\section*{The Hershfield form of the steady-state density operator}

\subsection*{Model and statement}

A region with $M$ orbitals is coupled to two infinite leads, $a=L,R$, each with one channel. The electrons do not interact and the Hamiltonian does not depend on spin. Occupations and particle currents refer to one spin direction, for which
\begin{equation}\label{eq:H}
H=d^\dagger h\,d+\sum_a\int dE\,\Big[E\,c_a^\dagger(E)c_a(E)+d^\dagger v_a\,c_a(E)+c_a^\dagger(E)\,v_a^\dagger d\Big].
\end{equation}
Here $d$ is the column of orbital annihilation operators $d_j$, $h$ is a Hermitian $M\times M$ matrix, and $v_a$ is a column of coupling amplitudes. The lead operators obey $\{c_a(E),c_b^\dagger(E')\}=\delta_{ab}\delta(E-E')$. The width matrices and the retarded Green function are
\begin{equation}\label{eq:G}
\Gamma_a=2\pi v_av_a^\dagger,\qquad \Gamma=\Gamma_L+\Gamma_R,\qquad G(E)=\big(E-h+i\Gamma/2\big)^{-1}.
\end{equation}
Three premises are made.
\begin{enumerate}
\item The bands are wide: $v_a$ does not depend on energy, and energy integrals run over the whole real axis as symmetric limits.
\item There is no bound state: every eigenvalue of $h-i\Gamma/2$ has a negative imaginary part.
\item The coupling is switched on at $t=0$. At that time the leads are uncorrelated with each other and with the region, whose state is arbitrary. They are in grand-canonical equilibrium with a common $\beta=1/k_BT$ and chemical potentials $\mu_a$, so their occupations are $f_a(E)=[e^{\beta(E-\mu_a)}+1]^{-1}$.
\end{enumerate}

\paragraph{Theorem.} As $t\to\infty$, the expectation value of any finite product of orbital operators and lead wave-packet operators tends to its value in the state
\begin{equation}\label{eq:rho}
\rho=\frac{e^{-\beta(H-Y)}}{Z},\qquad Y=\sum_a\mu_a\int dE\,\psi_a^\dagger(E)\psi_a(E),\qquad [H,Y]=0.
\end{equation}
The operator $\psi_a^\dagger(E)$ creates the scattering state of energy $E$ incident from lead $a$. The normalised exponential is defined as a limit from finitely many modes, given in Problem 4.

\paragraph{Corollary.} A single level of energy $\varepsilon_0$ has the occupation
\begin{equation}\label{eq:n}
n=\int\frac{dE}{2\pi}\,\frac{\Gamma_Lf_L(E)+\Gamma_Rf_R(E)}{(E-\varepsilon_0)^2+\Gamma^2/4}
\end{equation}
and carries, from $L$ to $R$, the particle current
\begin{equation}\label{eq:Jlevel}
J=\int\frac{dE}{2\pi\hbar}\,\frac{\Gamma_L\Gamma_R\,[f_L(E)-f_R(E)]}{(E-\varepsilon_0)^2+\Gamma^2/4}.
\end{equation}
With $e>0$ the elementary charge, the bias is defined by $eV=\mu_L-\mu_R$. The electric current of both spin directions is $I=2eJ$, counted positive when electrons move from $L$ to $R$.

\subsection*{Problem 1. Scattering-state operators}

Show that $[H,\psi_a^\dagger(E)]=E\,\psi_a^\dagger(E)$ for
\begin{equation}\label{eq:psi}
\begin{aligned}
\psi_a^\dagger(E)&=d^\dagger u_a(E)+\sum_b\int dE'\,\varphi_{ba}(E',E)\,c_b^\dagger(E'),\\
u_a(E)&=G(E)v_a,\qquad
\varphi_{ba}(E',E)=\delta_{ab}\delta(E-E')+\frac{v_b^\dagger u_a(E)}{E-E'+i0}.
\end{aligned}
\end{equation}

\paragraph{Solution.} Since $H$ is quadratic, its commutator with a linear combination of creation operators is again such a combination. Comparing the coefficients of $c_b^\dagger(E')$ and of $d^\dagger$ gives
\begin{equation}\label{eq:eigen}
(E-E')\,\varphi_{ba}=v_b^\dagger u_a,\qquad
(E-h)\,u_a=\sum_bv_b\int dE'\,\varphi_{ba}.
\end{equation}
The stated $\varphi_{ba}$ solves the first equation. Its delta function is the incident wave, and $+i0$ selects an outgoing scattered wave. By premise 1, $\int dE'\,(E-E'+i0)^{-1}=-i\pi$, so
\begin{equation}\label{eq:phiint}
\int dE'\,\varphi_{ba}(E',E)=\delta_{ab}-i\pi\,v_b^\dagger u_a(E).
\end{equation}
The second equation in \eqref{eq:eigen} becomes $(E-h)u_a=v_a-i\Gamma u_a/2$. Its solution is $u_a=Gv_a$, and premise 2 ensures that $G$ exists for every real $E$.

\subsection*{Problem 2. Orthonormality and completeness}

Show that
\begin{equation}\label{eq:car}
\{\psi_a(E),\psi_b^\dagger(E')\}=\delta_{ab}\delta(E-E'),
\end{equation}
and that the scattering states span the one-particle space.

\paragraph{Solution.} Subtracting the inverses of the Green functions in \eqref{eq:G} gives two identities:
\begin{equation}\label{eq:id1}
G(E')-G^\dagger(E)=G^\dagger(E)\,(E-E'-i\Gamma)\,G(E'),
\end{equation}
\begin{equation}\label{eq:id2}
i\,[G(E)-G^\dagger(E)]=G(E)\,\Gamma\,G^\dagger(E).
\end{equation}
The anticommutator in \eqref{eq:car} is the overlap of two one-particle states. The two incident waves contribute $\delta_{ab}\delta(E-E')$. The overlap of the two scattered waves contains the integral
\begin{equation}
\int\frac{dx}{(E-x-i0)(E'-x+i0)}=\frac{2\pi i}{E'-E+i0},
\end{equation}
which follows from the residue theorem. The cross terms between incident and scattered waves, the orbital term and the scattered-wave term therefore add up to
\begin{equation}
\frac{v_a^\dagger\big[G(E')-G^\dagger(E)+G^\dagger(E)\,(E'-E+i\Gamma)\,G(E')\big]v_b}{E'-E+i0}.
\end{equation}
The bracket vanishes by \eqref{eq:id1}, which proves \eqref{eq:car}.

By premise 2, $G$ is analytic in the upper half-plane, and it behaves as $1/E$ at large $|E|$. Closing the contour there gives $\int dE\,G=-i\pi$ times the unit matrix. With \eqref{eq:id2},
\begin{equation}\label{eq:sum}
\sum_a\int dE\,u_au_a^\dagger=\int\frac{dE}{2\pi}\,G\Gamma G^\dagger=\mathbf 1.
\end{equation}
The projection of each orbital on the scattering states thus has unit norm, so each orbital lies in their span.

Now let $\chi$ be a state orthogonal to all scattering states, with lead amplitudes $\chi_b(E)$. It stays orthogonal to them under time evolution, so it has no orbital amplitude at any time. Its lead amplitudes then evolve freely. The orbital part of the Schr\"odinger equation requires $\sum_bv_b\int dE\,\chi_b(E)e^{-iEt/\hbar}=0$ for all $t$, that is, $\sum_bv_b\chi_b(E)=0$. This removes the scattered wave from the overlap of $\chi$ with the state \eqref{eq:psi}, and the overlap reduces to $\chi_a(E)$. Hence $\chi=0$. The set is complete, and \eqref{eq:psi} can be inverted:
\begin{equation}\label{eq:inv}
d=\sum_a\int dE\,u_a(E)\,\psi_a(E),\qquad
c_b(E')=\sum_a\int dE\,\varphi_{ba}(E',E)\,\psi_a(E).
\end{equation}

\subsection*{Problem 3. The long-time limit}

Show that the state reached as $t\to\infty$ obeys Wick's theorem with the pair function
\begin{equation}\label{eq:pair}
\langle\psi_a^\dagger(E)\psi_b(E')\rangle=\delta_{ab}\,\delta(E-E')\,f_a(E),
\end{equation}
whatever the initial state of the region. Show also that this independence requires premise 2.

\paragraph{Solution.} For square-integrable functions $g_a(E)$ define the wave packets
\begin{equation}
A^\dagger[g]=\sum_a\int dE\,g_a(E)\,\psi_a^\dagger(E),\qquad
B^\dagger[g]=\sum_a\int dE\,g_a(E)\,c_a^\dagger(E).
\end{equation}
Both have the squared norm $\|g\|^2=\sum_a\int dE\,|g_a|^2$. By Problem 1, the Heisenberg evolution turns $A^\dagger[g]$ into $A^\dagger[g_t]$, where $g_t=e^{iEt/\hbar}g$. Insert \eqref{eq:psi} into the overlap of the two packets and use
\begin{equation}
\frac{e^{ixt/\hbar}}{x+i0}=-\frac{i}{\hbar}\int_t^\infty ds\,e^{i(x+i0)s/\hbar}
\end{equation}
with $x=E-E'$. The result is
\begin{equation}\label{eq:tail}
\{B[g_t],A^\dagger[g_t]\}=\|g\|^2-\frac{i}{\hbar}\sum_b\int_t^\infty ds\,r_b^*(s)\,q_b(s),
\end{equation}
where
\begin{equation}
r_b(s)=\int dE\,g_b\,e^{iEs/\hbar},\qquad
q_b(s)=\sum_a\int dE\,v_b^\dagger u_a\,g_a\,e^{iEs/\hbar}.
\end{equation}
The amplitudes $u_a(E)$ are bounded, so $r_b$ and $q_b$ are square-integrable by Plancherel's theorem. By the Cauchy--Schwarz inequality the integral in \eqref{eq:tail} tends to zero as $t\to\infty$.

The difference $X=A^\dagger[g_t]-B^\dagger[g_t]$ therefore satisfies $\{X^\dagger,X\}\to0$. Since $X^\dagger X\le\{X^\dagger,X\}$, its operator norm tends to zero as well. In any finite product, each $A[g_t]$ or its adjoint may thus be replaced in the limit by $B[g_t]$ or its adjoint.

A product of the latter operators acts on the leads and not on the region. By premise 3 its expectation value in the initial state obeys Wick's theorem with $\langle c_a^\dagger(E)c_b(E')\rangle=\delta_{ab}\delta(E-E')f_a(E)$. The delta function cancels the phases $e^{iEt/\hbar}$, which gives \eqref{eq:pair}. By completeness every orbital operator and every lead wave packet is of the form $A[g]$ or $A^\dagger[g]$, so all products named in the theorem are covered.

For the last part, let $\xi$ be a normalised eigenvector of $h-i\Gamma/2$. The imaginary part of its eigenvalue is $-\xi^\dagger\Gamma\xi/2=-\pi\sum_a|v_a^\dagger\xi|^2$. If premise 2 fails, this vanishes for some $\xi$, which is then an eigenvector of $h$ coupled to neither lead. Its occupation commutes with $H$ and keeps its initial value.

\subsection*{Problem 4. The exponential form}

Show that the state of Problem 3 is the state \eqref{eq:rho}, and find its form at zero bias.

\paragraph{Solution.} Problems 1 and 2 give $H=\sum_a\int dE\,E\,\psi_a^\dagger(E)\psi_a(E)$, up to a constant that cancels from $\rho$. Divide the energy axis into cells of width $\Delta$ centred at $E_k$, keep finitely many cells, and set
\begin{equation}
\psi_{ka}=\frac{1}{\sqrt\Delta}\int_{\text{cell }k}dE\,\psi_a(E),\qquad \hat n_{ka}=\psi_{ka}^\dagger\psi_{ka}.
\end{equation}
By \eqref{eq:car} these are discrete fermion modes with commuting occupation numbers. With $E$ replaced by $E_k$ in each cell,
\begin{equation}
H=\sum_{k,a}E_k\,\hat n_{ka},\qquad Y=\sum_{k,a}\mu_a\,\hat n_{ka}.
\end{equation}
Both operators are diagonal in the same modes, so $[H,Y]=0$ and $\rho$ is stationary. The exponential factorises over the modes, each of which is empty or singly occupied:
\begin{equation}
Z=\prod_{k,a}\big[1+e^{-\beta(E_k-\mu_a)}\big],\qquad
\mathrm{Tr}\big(\rho\,\psi_{ka}^\dagger\psi_{lb}\big)=\delta_{kl}\,\delta_{ab}\,f_a(E_k).
\end{equation}
Wick's theorem holds because the exponent is quadratic. Let $\Delta\to0$ and let the cells cover the axis, taking the limit in the expectation values of wave packets; this defines \eqref{eq:rho} for infinite leads. The pair function becomes \eqref{eq:pair}. Two states that obey Wick's theorem with the same pair function agree on all products, so the theorem is proved.

For $\mu_L=\mu_R=\mu$, completeness gives $Y=\mu N$, with $N$ the total particle number. Then $\rho$ is the grand-canonical state of the coupled system.

\subsection*{Problem 5. Density matrix and Landauer current}

Show that the matrix $C_{ij}=\langle d_j^\dagger d_i\rangle$ and the current in the state \eqref{eq:rho} are
\begin{equation}\label{eq:C}
C=\int\frac{dE}{2\pi}\,G\,(\Gamma_Lf_L+\Gamma_Rf_R)\,G^\dagger,
\end{equation}
\begin{equation}\label{eq:landauer}
J=\int\frac{dE}{2\pi\hbar}\,\mathcal T(E)\,(f_L-f_R),\qquad
\mathcal T=4\pi^2|v_L^\dagger Gv_R|^2=\mathrm{Tr}\big(\Gamma_LG\Gamma_RG^\dagger\big).
\end{equation}

\paragraph{Solution.} Equations \eqref{eq:inv} and \eqref{eq:pair} give $C=\sum_a\int dE\,f_a\,u_au_a^\dagger$. Since $u_au_a^\dagger=G\Gamma_aG^\dagger/2\pi$, this is \eqref{eq:C}.

The current is the rate at which lead $L$ loses particles. With $N_L=\int dE\,c_L^\dagger c_L$ and \eqref{eq:H},
\begin{equation}
J=-\frac{i}{\hbar}\langle[H,N_L]\rangle=\frac{2}{\hbar}\,\mathrm{Im}\int dE'\,\langle d^\dagger v_L\,c_L(E')\rangle.
\end{equation}
Inserting \eqref{eq:inv}, \eqref{eq:pair} and \eqref{eq:phiint} gives
\begin{equation}
J=\frac{2}{\hbar}\sum_a\int dE\,f_a\,\Big[\delta_{aL}\,\mathrm{Im}\big(u_L^\dagger v_L\big)-\pi\,|v_L^\dagger u_a|^2\Big].
\end{equation}
For $a=R$ the bracket is $-\pi|v_L^\dagger Gv_R|^2=-\mathcal T/4\pi$. For $a=L$, identity \eqref{eq:id2} yields
\begin{equation}
\mathrm{Im}\big(u_L^\dagger v_L\big)=\tfrac12\,v_L^\dagger G\Gamma G^\dagger v_L
=\pi|v_L^\dagger Gv_L|^2+\pi|v_L^\dagger Gv_R|^2,
\end{equation}
so the bracket is $+\mathcal T/4\pi$. The two terms combine to \eqref{eq:landauer}. The occupation of the region is stationary, so the same current enters lead $R$.

\subsection*{Problem 6. The resonant level}

Prove the corollary and evaluate its integrals. With $\Psi$ the digamma function, define
\begin{equation}\label{eq:P}
P_a(p)=\Psi\Big(\frac12+\frac{i\beta(p-\mu_a)}{2\pi}\Big),\qquad Q(p)=P_L(p)-P_R(p).
\end{equation}
Show that
\begin{equation}\label{eq:closed}
n=\frac{\Gamma_LF_L+\Gamma_RF_R}{\Gamma},\qquad
J=\frac{\Gamma_L\Gamma_R}{\hbar\Gamma}\,(F_L-F_R),
\end{equation}
where
\begin{equation}\label{eq:F}
F_a=\frac12-\frac1\pi\,\mathrm{Im}\,P_a(\varepsilon_0-i\Gamma/2).
\end{equation}
Show also that, for $\mathrm{Im}\,p<0$,
\begin{equation}\label{eq:Q}
\int dE\,\frac{f_L-f_R}{E-p}=Q(p).
\end{equation}

\paragraph{Solution.} For $M=1$ all matrices are numbers, $h=\varepsilon_0$ and $|G|^2=[(E-\varepsilon_0)^2+\Gamma^2/4]^{-1}$. Premise 2 holds for $\Gamma>0$. Equations \eqref{eq:C} and \eqref{eq:landauer} become \eqref{eq:n} and \eqref{eq:Jlevel}. These take the form \eqref{eq:closed} with
\begin{equation}
F_a=\int\frac{dE}{2\pi}\,\frac{\Gamma f_a(E)}{(E-\varepsilon_0)^2+\Gamma^2/4},
\end{equation}
which is the occupation that the level has when both leads are at the chemical potential $\mu_a$. The steady-state occupation is thus the mean of two equilibrium occupations, weighted by the couplings.

The reflection formula gives $\mathrm{Im}\,\Psi(\frac12+iy)=\frac\pi2\tanh\pi y$ for real $y$, and hence $f_a(E)=\frac12-\mathrm{Im}\,P_a(E)/\pi$ for real $E$. The function $P_a$ is analytic in the lower half-plane and grows logarithmically. Closing the contour there, the normalised Lorentzian picks out the value of $P_a$ at its pole $\varepsilon_0-i\Gamma/2$, which proves \eqref{eq:F}. For $T\to0$, the asymptotic form $\Psi(\zeta)\sim\ln\zeta$ gives
\begin{equation}
F_a\to\frac12+\frac1\pi\arctan\frac{2(\mu_a-\varepsilon_0)}{\Gamma}.
\end{equation}

For \eqref{eq:Q}, write $f_L-f_R=-(Q-Q^*)/2\pi i$ on the real axis, where $Q$ falls off as $1/E$. The term with $Q^*$ continues analytically into the upper half-plane, which does not contain $p$, so it contributes zero. The term with $Q$ is closed clockwise below and gives $Q(p)$.

\subsection*{Problem 7. A two-orbital model of the H$_2$ bridge}

Assume that the molecule has fixed nuclei and one orbital of energy $\varepsilon$ on each atom, with a hopping element $-w$, $w>0$. Atom 1 is coupled to lead $L$ and atom 2 to lead $R$, with equal widths $\gamma>0$:
\begin{equation}
h=\begin{pmatrix}\varepsilon&-w\\-w&\varepsilon\end{pmatrix},\qquad
v_L=\sqrt{\frac{\gamma}{2\pi}}\begin{pmatrix}1\\0\end{pmatrix},\qquad
v_R=\sqrt{\frac{\gamma}{2\pi}}\begin{pmatrix}0\\1\end{pmatrix}.
\end{equation}
The bonding and antibonding orbitals are $d_\pm=(d_1\pm d_2)/\sqrt2$, with energies $\varepsilon_\pm=\varepsilon\mp w$. Put $p_\pm=\varepsilon_\pm-i\gamma/2$. Show that their occupations $n_\pm$ are those of resonant levels with $\Gamma_L=\Gamma_R=\gamma/2$, and that
\begin{equation}\label{eq:coh}
C_{+-}=\frac{\gamma}{4\pi}\,\frac{Q(p_-)^*-Q(p_+)}{2w+i\gamma},\qquad n_1-n_2=2\,\mathrm{Re}\,C_{+-},
\end{equation}
\begin{equation}\label{eq:Jbridge}
J=\frac{2w}{\hbar}\,\mathrm{Im}\,C_{+-}=J_++J_--\frac{\gamma}{2\hbar}\,(n_1-n_2).
\end{equation}
Here $n_1$ and $n_2$ are the atomic occupations, and $J_\pm$ are the currents \eqref{eq:closed} of the two levels taken separately.

\paragraph{Solution.} In the basis $d_\pm$ the couplings are $v_L=\sqrt{\gamma/4\pi}\,(1,1)^{\mathsf T}$ and $v_R=\sqrt{\gamma/4\pi}\,(1,-1)^{\mathsf T}$. Both width matrices have diagonal elements $\gamma/2$, while their off-diagonal elements are $+\gamma/2$ and $-\gamma/2$. Hence $\Gamma=\gamma\mathbf 1$, premise 2 holds, and $G$ is diagonal with elements $G_\pm=1/(E-p_\pm)$.

The diagonal elements of \eqref{eq:C} are then \eqref{eq:n} with $\varepsilon_0=\varepsilon_\pm$ and $\Gamma_L=\Gamma_R=\gamma/2$. The off-diagonal element is
\begin{equation}\label{eq:cohint}
C_{+-}=\frac{\gamma}{4\pi}\int dE\,G_+G_-^*\,(f_L-f_R).
\end{equation}
The partial fractions $G_+G_-^*=(G_-^*-G_+)/(2w+i\gamma)$ and \eqref{eq:Q} give the first part of \eqref{eq:coh}. Transforming back to the atoms gives $C_{11}-C_{22}=C_{+-}+C_{-+}$, which is the second part.

With $z=E-\varepsilon+i\gamma/2$ one has $G_\pm=1/(z\pm w)$, so
\begin{equation}\label{eq:T}
\mathcal T=\frac{\gamma^2}{4}\,|G_+-G_-|^2=\frac{\gamma^2w^2}{|z^2-w^2|^2},\qquad
G_+G_-^*=\frac{|z|^2-w^2+iw\gamma}{|z^2-w^2|^2}.
\end{equation}
Thus $\mathcal T=\gamma w\,\mathrm{Im}(G_+G_-^*)$, and comparing \eqref{eq:landauer} with \eqref{eq:cohint} gives the first form of \eqref{eq:Jbridge}. Expanding the square instead gives
\begin{equation}\label{eq:Tsplit}
\mathcal T=\frac{\gamma^2}{4}|G_+|^2+\frac{\gamma^2}{4}|G_-|^2-\frac{\gamma^2}{2}\,\mathrm{Re}\big(G_+G_-^*\big).
\end{equation}
The first two terms are the resonant-level transmissions. The third is their interference, and it contributes $-(\gamma/\hbar)\,\mathrm{Re}\,C_{+-}$ to $J$. This is the second form of \eqref{eq:Jbridge}.

\subsection*{Problem 8. The bridge between Pt contacts}

Measure energies from the vacuum level. Place the mean chemical potential of the contacts at $\mu=-W$, where $W=5.91$ eV is the compiled work function of Pt(111) (Tran 2019). For the bridge take the assumed model parameters $\varepsilon=-8$ eV, $w=4$ eV and $\gamma=3$ eV, all independent of bias, and let $\mu_{L,R}=\mu\pm eV/2$. At $T=300$ K and $V=1$ V, find the orbital occupations, the current and the interference contribution to it. Find also the change of the bond order $\mathcal B=n_+-n_-$, which is half the difference of the spin-summed occupations.

\paragraph{Solution.} Equations \eqref{eq:P}, \eqref{eq:closed} and \eqref{eq:F}, applied to each molecular orbital, give the following values. They rest on the assumed parameters and are those of the model.
\begin{center}
\begin{tabular}{lcc}
\hline
 & bonding $(+)$ & antibonding $(-)$\\
\hline
$\varepsilon_\pm-\mu$ (eV) & $-6.09$ & $1.91$\\
$F_L$ & $0.9288$ & $0.2599$\\
$F_R$ & $0.9165$ & $0.1773$\\
$n_\pm$ under bias & $0.9227$ & $0.2186$\\
$n_\pm$ at zero bias & $0.9231$ & $0.2120$\\
$\mathrm{Re}\,Q(p_\pm)$ & $0.1551$ & $-0.3212$\\
$\mathrm{Im}\,Q(p_\pm)$ & $-0.0384$ & $-0.2597$\\
$2eJ_\pm$ ($\mu$A) & $4.5$ & $30.2$\\
\hline
\end{tabular}
\end{center}
The bias removes charge from the bonding orbital and adds charge to the antibonding orbital. The bond order falls from $0.711$ to $0.704$.

Equation \eqref{eq:coh} gives $\mathrm{Re}\,C_{+-}=-0.00954$ and $\mathrm{Im}\,C_{+-}=0.01247$, so $n_1-n_2=-0.0191$ per spin direction. The atom next to the lead with the higher chemical potential holds less charge than the other atom. The sign follows from the scattering states: a state incident from $L$ has amplitudes proportional to $G_++G_-$ on atom 1 and $G_+-G_-$ on atom 2, so its weights are in the ratio $|z|^2:w^2$. Between $\mu_R$ and $\mu_L$, $|z|$ is at most $2.99$ eV, which is below $w$.

By \eqref{eq:T} and \eqref{eq:Tsplit}, the same inequality makes the interference term positive in this window. At $E=\mu$ the transmission is $\mathcal T=0.621$, of which the two separate resonances supply $0.439$. The first form of \eqref{eq:Jbridge} gives the steady current of the model bridge,
\begin{equation}
I=\frac{4ew}{\hbar}\,\mathrm{Im}\,C_{+-}=48.6\ \mu\mathrm{A}.
\end{equation}
By the second form, it consists of $2e(J_++J_-)=34.6\ \mu$A from the two resonant levels and $-(e\gamma/\hbar)(n_1-n_2)=13.9\ \mu$A from their interference.

Compared with the sum of the two separate resonances, the full transmission $\mathcal T(E)$ is larger between its peaks and smaller outside them, as the figure shows for $\varepsilon=-8$ eV, $w=4$ eV and $\gamma=3$ eV. The difference is the interference term of \eqref{eq:Tsplit}, which changes sign at $|z|=w$, where $\mathcal T$ reaches unity. At $V=1$ V the window between $\mu_R$ and $\mu_L$ lies on the inner flank of the antibonding peak, so the interference adds to the current.

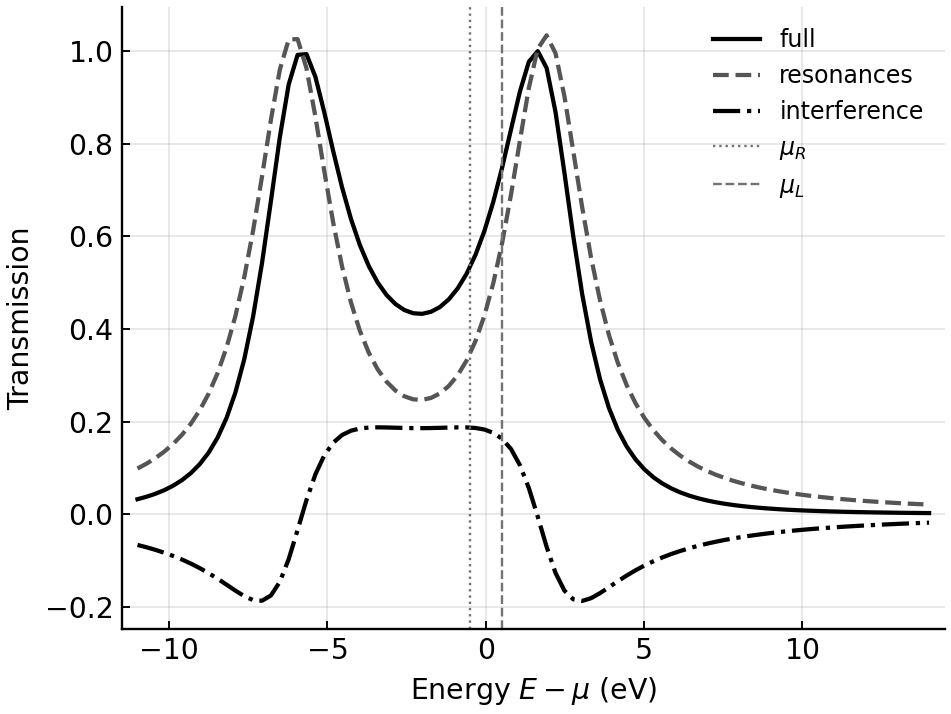

